\section*{The etch-rate ceiling set by product vapour pressure and pumping}

A hafnium-containing film is etched in a chlorine plasma, and the metal leaves as HfCl$_4$. The product forms a condensed layer on the film, evaporates into the chamber, and is pumped away. Molecules that have not yet been pumped can return to the surface. This guide derives the largest steady etch rate that evaporation and pumping permit together. At each point marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Premises and symbols}

\begin{enumerate}
\item Film, condensate, chamber walls and product vapour share one temperature $T$. The vapour is an ideal gas of molecules of mass $m$.
\item The chamber is well mixed. The product has one number density $n$ and one partial pressure $p=nkT$ throughout, and molecules reaching the surface have the Maxwell velocity distribution. Here $k$ is Boltzmann's constant.
\item The etched surface is flat and has area $A$. Product leaves it by thermal evaporation from the condensate and by no other route, so ion-driven removal is excluded.
\item Each product molecule carries away one Hf atom. The film contains $n_s$ Hf atoms per unit volume.
\item The pump removes product at a volume flow $S_p$, measured at the chamber temperature and pressure. Product is neither created nor destroyed in the gas.
\item The amounts of product held on the film and on the walls are constant in time. The walls therefore have no net exchange with the gas.
\end{enumerate}

The vapour pressure of the condensate at $T$ is $p_v$. The etch rate $R$ is the film thickness removed per unit time.

\subsection*{Step 1: how many molecules strike the surface}

Let $u$ be the velocity component towards the surface. In a time $dt$, molecules with component $u>0$ reach a unit area from a layer of thickness $u\,dt$. Summing over the Maxwell distribution of $u$ gives the arrival flux
\begin{equation}
\Gamma=n\int_0^\infty u\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mu^2/2kT}\,du .
\end{equation}
The integral of $u\,e^{-mu^2/2kT}$ from zero to infinity is $kT/m$, so
\begin{equation}
\Gamma=n\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}} ,
\label{eq:flux}
\end{equation}
where the last form uses $n=p/kT$.

\textbf{Predict.} The mean speed $v$ is an average over all directions. What multiple of $nv$ is $\Gamma$?

The distribution of speeds $w$ gives
\begin{equation}
v=4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}\int_0^\infty w^3e^{-mw^2/2kT}\,dw=\sqrt{\frac{8kT}{\pi m}} ,
\end{equation}
because the integral equals $2(kT/m)^2$. Dividing by 4 gives $v/4=\sqrt{kT/2\pi m}$, and hence $\Gamma=nv/4$. In the form needed later,
\begin{equation}
\frac{kT}{\sqrt{2\pi mkT}}=\frac{v}{4} .
\label{eq:quarter}
\end{equation}

\subsection*{Step 2: how fast the condensate evaporates}

Define the evaporation coefficient $c$, with $0<c\le 1$, by writing the flux that leaves a fully covered surface as
\begin{equation}
\Gamma_{\rm out}=\frac{c\,p_v}{\sqrt{2\pi mkT}} .
\end{equation}
Take this flux to depend on the condensate and its temperature, and not on the vapour above it. Take also the probability that an arriving molecule condenses on the condensate to be independent of $p$.

\textbf{Predict.} What must that condensation probability be?

Consider equilibrium, where $p=p_v$. The arrival flux is then $p_v/\sqrt{2\pi mkT}$, and the net exchange is zero. The condensing fraction of the arrivals must balance $\Gamma_{\rm out}$, so the probability is $c$. Since it does not depend on pressure, it is $c$ at every $p$. The net flux from a fully covered surface is therefore
\begin{equation}
J_{\rm full}=\frac{c\,(p_v-p)}{\sqrt{2\pi mkT}} .
\label{eq:full}
\end{equation}

A ceiling must also hold when the plasma supplies too little chlorine to keep the surface covered. Let a fraction $\theta$ of the surface carry condensate, with $0\le\theta\le1$. On the bare fraction nothing evaporates, and an arriving product molecule is captured with some probability $s\ge0$. The net flux leaving the surface, averaged over its area, is
\begin{equation}
J=\frac{c\,\theta\,(p_v-p)-s\,(1-\theta)\,p}{\sqrt{2\pi mkT}} .
\label{eq:partial}
\end{equation}
The amount of product on the film is constant, so each net departure is matched by one Hf atom newly taken from the film:
\begin{equation}
J=n_sR .
\label{eq:atoms}
\end{equation}

\subsection*{Step 3: what the pump demands}

\textbf{Predict.} A surface of area $A$ feeds the gas at the rate $AJ$. What fixes the partial pressure $p$?

The pump removes the molecules contained in a volume $S_p$ per unit time, which is $S_pn$ molecules. The amount of product in the gas is constant in steady state, so supply equals removal:
\begin{equation}
AJ=S_pn=\frac{S_p\,p}{kT},
\qquad\text{hence}\qquad
p=\frac{AkT}{S_p}\,J .
\label{eq:pump}
\end{equation}
A higher etch rate thus brings a higher product pressure, and by \eqref{eq:partial} a higher product pressure holds back the net evaporation. The ceiling follows from making these two statements consistent.

\subsection*{Step 4: the ceiling}

First, $p$ is below $p_v$. Suppose instead that $p\ge p_v$. Both terms in the numerator of \eqref{eq:partial} would then be zero or negative, giving $J\le0$. Yet \eqref{eq:pump} gives $J>0$ whenever $p>0$. The contradiction shows that $p<p_v$.

\textbf{Predict.} With $p_v-p$ positive, which values of $\theta$ and $s$ make the right-hand side of \eqref{eq:partial} largest at a given $p$?

The capture term subtracts from the flux or vanishes, and $\theta\le1$. Therefore
\begin{equation}
J\le\frac{c\,(p_v-p)}{\sqrt{2\pi mkT}} ,
\label{eq:bound}
\end{equation}
with equality for $\theta=1$, where $s$ no longer matters. For $\theta<1$ the inequality is strict, since $p_v-p>0$.

Insert $p$ from \eqref{eq:pump} and collect the terms in $J$:
\begin{equation}
J\left(1+\frac{cA}{S_p}\,\frac{kT}{\sqrt{2\pi mkT}}\right)\le\frac{c\,p_v}{\sqrt{2\pi mkT}} .
\end{equation}
By \eqref{eq:quarter}, the second term in the bracket is $cAv/4S_p$. The bracket is positive, so dividing by it preserves the direction of the inequality. With $J=n_sR$ from \eqref{eq:atoms},
\begin{equation}
\boxed{\;R\le R_{\max}=\frac{c\,p_v}{n_s\sqrt{2\pi mkT}\,\left(1+\dfrac{cAv}{4S_p}\right)}\;}
\label{eq:ceiling}
\end{equation}
The ceiling is reached when condensate covers the whole etched surface, and it is not reached at any smaller coverage.

\subsection*{Step 5: reading the result as two limits in series}

Define the dimensionless number
\begin{equation}
x=\frac{cAv}{4S_p} .
\end{equation}
Its numerator, $cAv/4$, is the volume of gas from which a fully covered surface recaptures product per unit time. Thus $x$ compares recapture by the surface with removal by the pump.

\textbf{Predict.} What does \eqref{eq:ceiling} become for $x\to0$ and for $x\to\infty$?

For $x\to0$ the bracket tends to 1, and the ceiling tends to the free-evaporation rate
\begin{equation}
R_{\rm ev}=\frac{c\,p_v}{n_s\sqrt{2\pi mkT}} .
\end{equation}
For $x\to\infty$ the ratio of $R_{\max}$ to $R_{\rm ev}/x$ tends to 1. Using \eqref{eq:quarter} once more,
\begin{equation}
\frac{R_{\rm ev}}{x}=\frac{S_p\,p_v}{n_sAkT}\equiv R_{\rm pump} .
\end{equation}
This is the rate at which the pump would carry away vapour at its full saturation pressure, and $c$ has dropped out of it. Since $x=R_{\rm ev}/R_{\rm pump}$, the ceiling obeys
\begin{equation}
\frac{1}{R_{\max}}=\frac{1}{R_{\rm ev}}+\frac{1}{R_{\rm pump}} ,
\label{eq:series}
\end{equation}
so it lies below both limits. Evaporation and pumping act like two resistances in series.

\textbf{Predict.} By what factor does the ceiling rise when the pumping speed is doubled at fixed $A$, $T$ and $c$?

Doubling $S_p$ halves $x$, so the ceiling is multiplied by $(1+x)/(1+x/2)$. This factor lies between 1 and 2. For small changes, differentiating $\ln R_{\max}$ gives
\begin{equation}
\frac{\partial\ln R_{\max}}{\partial\ln S_p}=\frac{x}{1+x},
\qquad
\frac{\partial\ln R_{\max}}{\partial\ln c}=\frac{1}{1+x} .
\end{equation}
The two sensitivities add up to 1. Whichever process has the lower limiting rate has the larger sensitivity.

The pressure at the ceiling follows from $R_{\max}=R_{\rm ev}(1-p/p_v)$, which is \eqref{eq:full} divided by $n_s$:
\begin{equation}
\frac{p}{p_v}=\frac{x}{1+x} .
\label{eq:pressure}
\end{equation}

\subsection*{Step 6: how the steady state is reached}

The ceiling was derived for a constant amount of product in the gas. Now relax that condition: let a fully covered surface start to evaporate into a chamber of volume $V$ that contains no product, and keep the other premises.

\textbf{Predict.} Is the initial etch rate above or below $R_{\max}$?

The gas now gains the difference between supply and removal, $V\,dn/dt=AJ-S_pn$. Multiplying by $kT$ and using \eqref{eq:full} and \eqref{eq:quarter} gives
\begin{equation}
V\frac{dp}{dt}=\frac{cAv}{4}\,(p_v-p)-S_p\,p .
\end{equation}
With $p(0)=0$ the solution of this linear equation is
\begin{equation}
p(t)=p_v\,\frac{x}{1+x}\left(1-e^{-t/\tau}\right),
\qquad
\tau=\frac{V}{S_p+cAv/4} .
\end{equation}
The pressure approaches the value in \eqref{eq:pressure}. The etch rate $R_{\rm ev}(1-p/p_v)$ starts at $R_{\rm ev}$, above the steady ceiling, and falls towards $R_{\max}$ because returning product builds up. The excess rate is $R_{\rm ev}\,\frac{x}{1+x}\,e^{-t/\tau}$. Integrating it over time gives the extra depth removed during the start:
\begin{equation}
\Delta z=R_{\rm ev}\,\frac{x}{1+x}\,\tau .
\end{equation}

\subsection*{Numerical illustration: a model film leaving as HfCl$_4$}

Take a chamber at 350 K with a volume of 0.05 m$^3$ and a pumping speed for the product of 1 m$^3$/s. The etched surface is a full disc of diameter 300 mm. The atomic masses 178.49 amu for Hf and 35.45 amu for Cl give $m=$ 320.29 amu for HfCl$_4$.

The model film has an assumed Hf density $n_s=$ 45 nm$^{-3}$. Its condensate has an assumed vapour pressure $p_v=$ 0.1 Pa at the chamber temperature and an assumed evaporation coefficient $c=$ 0.5. The rates below are therefore those of the model.

\textbf{Predict.} Compute $x$ first. Which of the two limits is the lower one?

The area is $A=$ 0.0707 m$^2$ and the mean speed is $v=$ 152 m/s, so $x=$ 1.34. Since $x>1$, the pumping limit is the lower one. The rates are

\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Value (nm/s)\\
\hline
Free evaporation, $R_{\rm ev}$ & 8.74\\
Pumping of saturated vapour, $R_{\rm pump}$ & 6.51\\
Steady ceiling, $R_{\max}$ & 3.73\\
\hline
\end{tabular}
\end{center}

At the ceiling the product pressure is 0.0573 Pa. Doubling the pumping speed would multiply the ceiling by 1.40, while unlimited pumping would multiply it by $1+x=$ 2.34. Starting from a chamber free of product, the rate settles with the time constant $\tau=$ 21.3 ms, and the extra depth removed is $\Delta z=$ 0.107 nm. In this model, no increase in chlorine supply can raise the steady thermal etch rate above 3.73 nm/s while $T$, $A$, $S_p$, $p_v$ and $c$ stay fixed.

The etch rate at the steady ceiling is plotted against the pumping speed together with its two limits, for the model film on the 300 mm disc at 350 K, with $n_s=$ 45 nm$^{-3}$, $p_v=$ 0.1 Pa and $c=$ 0.5 held fixed. The ceiling follows $R_{\rm pump}$ when pumping is slow and levels off towards $R_{\rm ev}$ when it is fast. The limits cross at $S_p=$ 1.34 m$^3$/s, where $x=1$ and the ceiling is half of either limit.

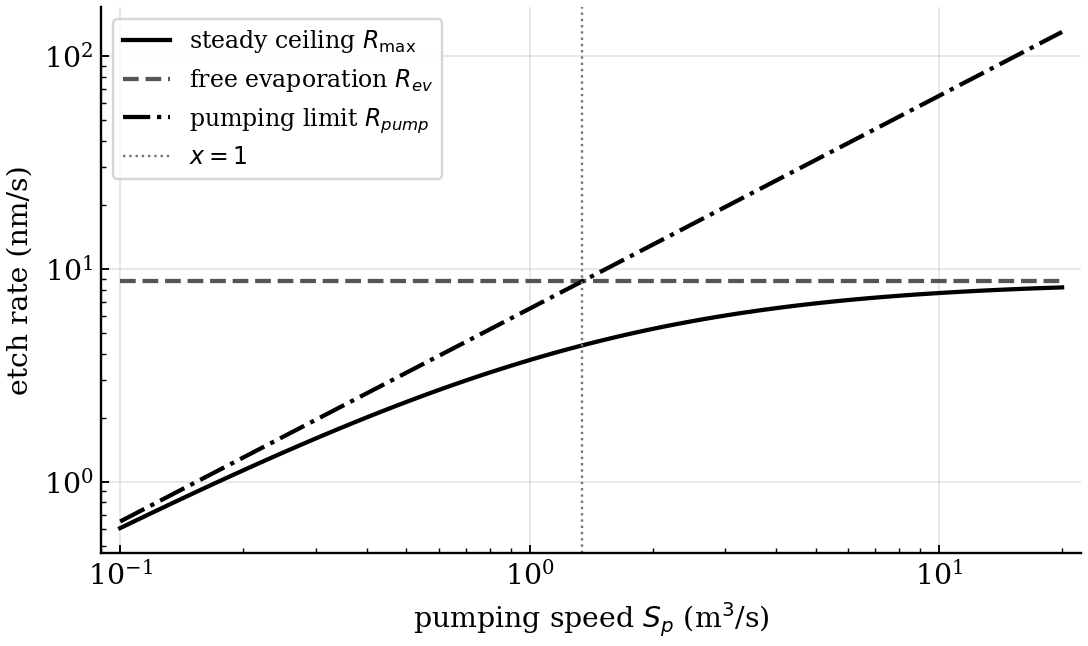

